**Lecturer.** Take a model wiring metal with two stackings of its atomic planes, A and B. Each has a density of states $n(E)$, normalised to one state, that is integrable and vanishes outside a common interval $[a,b]$. Differences are A minus B, the temperature is zero, and the moments are $\mu_k=\int E^k n(E)\,dE$.

**The claim.** Let $\mu_0,\dots,\mu_{m-1}$ agree, with $m\ge 3$, and let $\Delta\mu_m\neq 0$. Then

$$g(E_F)=\int_a^{E_F}(E-E_F)\,\Delta n(E)\,dE$$

changes sign at least $m-2$ times inside the band. The difference $\Delta U(N)$ of the band energies at equal electron number $N$ does so too, as a function of $N$.

**Student.** Those are two different comparisons. At a common $E_F$ the stackings can hold different numbers of electrons.

**Lecturer.** They can, so I prove the claim for $g$ first and then carry it over to fixed $N$. Differentiating twice gives

$$g'=-\int_a^{E_F}\Delta n\,dE=-\Delta N(E_F),\qquad g''=-\Delta n .$$

Below the band $g=0$. Above it $g=\Delta\mu_1-E_F\,\Delta\mu_0=0$. So $g$ and $g'$ vanish at both band edges.

## Route 1: a polynomial that matches the signs

**Lecturer.** Integrate by parts twice. The edge terms vanish, and

$$\int_a^b E^k g\,dE=\frac{1}{(k+1)(k+2)}\int_a^b E^{k+2}g''\,dE=-\frac{\Delta\mu_{k+2}}{(k+1)(k+2)} .$$

For $k=0,\dots,m-3$ the right side is zero. Hence $g$ is orthogonal to every polynomial of degree at most $m-3$.

**Student.** Orthogonality is a statement about integrals. Why should it force sign changes?

**Lecturer.** Suppose $g$ changed sign only at $c_1,\dots,c_p$, with $p\le m-3$. Put $P(E)=\prod_i(E-c_i)$, with $P=1$ if $p=0$. Then $Pg$ never changes sign. It is not identically zero, because $g\equiv 0$ would give $\Delta n=0$ almost everywhere and $\Delta\mu_m=0$. So $\int Pg\,dE\ne 0$, which contradicts the orthogonality. Therefore $p\ge m-2$.

**Student.** Does this tell me which stacking wins anywhere?

**Lecturer.** It does if there are exactly $m-2$ changes. Then $P$ has degree $m-2$ and leading coefficient 1, so

$$\int_a^b Pg\,dE=-\frac{\Delta\mu_m}{m(m-1)} .$$

Above the last change $P>0$, so there $g$ has the sign opposite to $\Delta\mu_m$, wherever it is nonzero.

## Route 2: the resolvent in the upper half-plane

**Student.** I want an argument without that polynomial.

**Lecturer.** For $z$ in the upper half-plane define

$$F(z)=\int_a^b\frac{g(E)}{z-E}\,dE,\qquad u=\operatorname{Im}F .$$

At $z=x+i\eta$,

$$u=-\int_a^b\frac{\eta\,g(E)}{(x-E)^2+\eta^2}\,dE .$$

The kernel $\eta/(x^2+\eta^2)$ has area $\pi$ and narrows as $\eta\to0$. Since $g$ is continuous, $u\to-\pi g(x)$ on the real axis. The signs of $g$ are thus boundary signs of a harmonic function.

**Student.** Where do the moments enter?

**Lecturer.** Far away. The second derivatives of $1/(z-E)$ with respect to $z$ and to $E$ are equal, so two integrations by parts give

$$F''(z)=\int_a^b\frac{g''(E)}{z-E}\,dE=-\int_a^b\frac{\Delta n(E)}{z-E}\,dE=-\frac{\Delta\mu_m}{z^{m+1}}+O(z^{-m-2}).$$

Because $F\to0$ at infinity, integrating twice leaves no constants:

$$F(z)=-\frac{\Delta\mu_m}{m(m-1)\,z^{m-1}}+O(z^{-m}).$$

With $z=re^{i\theta}$ the leading part of $u$ is

$$\frac{\Delta\mu_m\,\sin[(m-1)\theta]}{m(m-1)\,r^{m-1}} .$$

On the $m-1$ rays $\theta_j=(j-\tfrac12)\pi/(m-1)$, $j=1,\dots,m-1$, the sine is alternately $+1$ and $-1$. Beyond some radius, $u$ has these alternating signs on the rays.

**Student.** Those signs sit at infinity. Why must they reach the axis?

**Lecturer.** Follow the connected region of one sign of $u$ that contains the tail of a given ray.

1. **It reaches the axis at a point where $u$ has its sign.** Otherwise $u$ would be zero on its whole boundary and at infinity, and the maximum principle would make $u$ zero inside.
2. **Different rays have different regions.** For opposite signs this is immediate. If two rays of equal sign shared a region, a path in it would join their tails. Path and tails would cut off from the axis a ray of opposite sign between them, against step 1.
3. **The order is kept.** Paths from the rays to the axis inside disjoint regions cannot cross, so their end points are ordered as the rays are.

The axis therefore carries $m-1$ ordered points at which $g$ alternates in sign. That makes at least $m-2$ sign changes.

## From common Fermi energy to equal filling

**Student.** You still owe me fixed $N$.

**Lecturer.** Either route gives $m-1$ ordered energies with alternating signs of $g$. Zeros of $g$ separate them, and $g$ is also zero at the band edges. Between successive zeros chosen this way $g$ has an interior maximum, if its sign at the chosen energy is positive, or minimum, if negative, and that extremum keeps the sign.

At the extremum $g'=-\Delta N=0$, so both stackings hold the same number $N$ at the same $E_F$. Then

$$\Delta U(N)=g+E_F\,\Delta N=g .$$

From one extremum to the next $N$ cannot decrease. It cannot stay equal either, since $\Delta U(N)$ has opposite signs at the two. So $\Delta U$ alternates at $m-1$ increasing fillings, which proves the second half of the claim.

## A model with $m=5$

**Student.** Show me a case where I can count.

**Lecturer.** Set $E=wx$, with an assumed half-width $w$ of 5 eV and an assumed contrast $\lambda$ of 0.05. Per unit $x$, take as model densities

$$n_{A,B}=\frac2\pi\sqrt{1-x^2}\,\bigl[1\pm\lambda U_5(x)\bigr],\qquad U_5=32x^5-32x^3+6x ,$$

with the plus sign for A. With $x=\cos\theta$, $U_5=\sin6\theta/\sin\theta$, so $|U_5|\le6$. Since $6\lambda<1$, both densities are nonnegative. The Chebyshev polynomial $U_5$ is orthogonal, with weight $\sqrt{1-x^2}$, to all lower powers of $x$. Hence $\mu_0$ to $\mu_4$ agree, while $\Delta\mu_5=\lambda w^5/16$.

Direct differentiation gives

$$\frac{d^2}{dx^2}\Bigl[(1-x^2)^{5/2}(10x^3-3x)\Bigr]=\frac{35}{2}\sqrt{1-x^2}\,U_5(x).$$

The bracket and its slope vanish at $x=-1$. With $d^2g/dx^2=-w\,(n_A-n_B)$ this yields

$$g=\frac{8\lambda w}{35\pi}\,(1-x^2)^{5/2}\,x\,(3-10x^2).$$

**Student.** Zeros at $x=0$ and $x=\pm\sqrt{3/10}$. That is three, exactly $m-2$.

**Lecturer.** So for $m=5$ the bound on $g$ cannot be raised. Near the top $g<0$ while $\Delta\mu_5>0$, as Route 1 requires.

For equal filling, set $dg/dx=0$ inside the band. This gives $80x^4-48x^2+3=0$, or $x^2=\tfrac{3}{10}\pm\tfrac{\sqrt{21}}{20}$. At these four points $\Delta N=0$, and both stackings have the filling

$$N=\frac12+\frac{x\sqrt{1-x^2}+\arcsin x}{\pi}.$$

| $x=E_F/w$ | Filling $N$ | $\Delta U$ per state (meV) |
|---|---|---|
| −0.727 | 0.0818 | 4.61 |
| −0.266 | 0.333 | −9.23 |
| 0.266 | 0.667 | 9.23 |
| 0.727 | 0.918 | −4.61 |

The signs alternate over four fillings, so $\Delta U(N)$ changes sign at least three times. A negative entry means that A has the lower band energy.

The comparison at a common Fermi energy, the curve $g$, agrees with the comparison at equal filling, the points $\Delta U$ from the table, at the four interior extrema of $g$. Both are drawn against $x=E_F/w$ for $w$ = 5 eV and $\lambda$ = 0.05. Between successive points the curve crosses zero once, which gives the three sign changes.

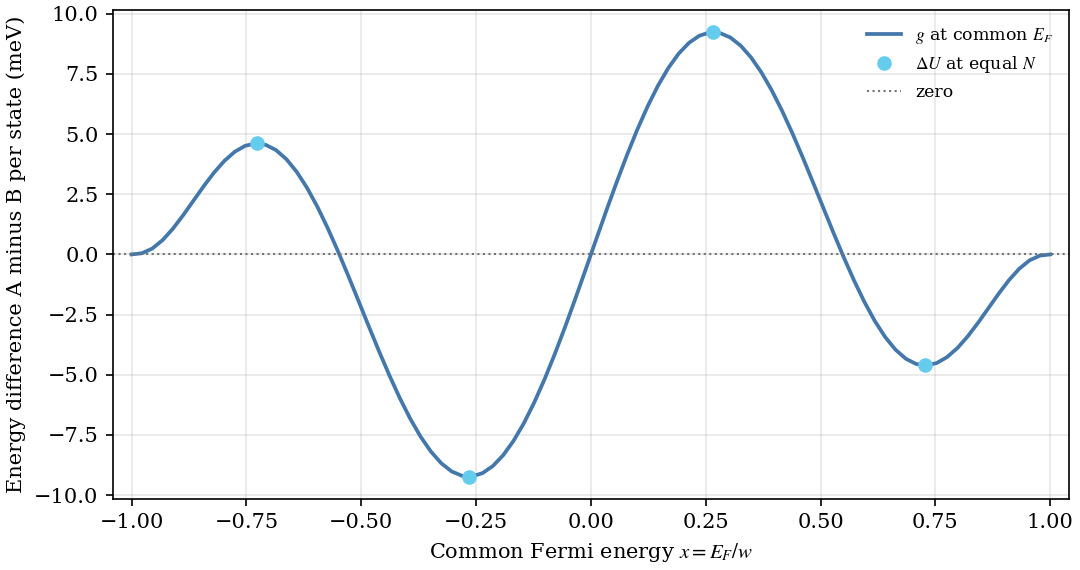

## What each route assumes

**Student.** Which premises belong to which route?

**Lecturer.** Both use integrable densities on a bounded interval, equal moments up to $\mu_{m-1}$, and $\Delta\mu_m\ne0$. Neither needs $\Delta n$ to be small.

- **Route 1** assumes that the edge terms vanish, which equal $\mu_0$ and $\mu_1$ guarantee. It then uses real polynomials and the sign of an integral.
- **Route 2** assumes the same edge conditions, and also the expansion of the resolvent in $1/z$ at large $|z|$, the continuity of $u$ up to the real axis, the maximum principle, and the ordering of noncrossing paths in a half-plane.

**Student.** And to call the winner the stable stacking?

**Lecturer.** That takes one more premise for either route: all contributions to the total energy other than the band energy are equal in A and B.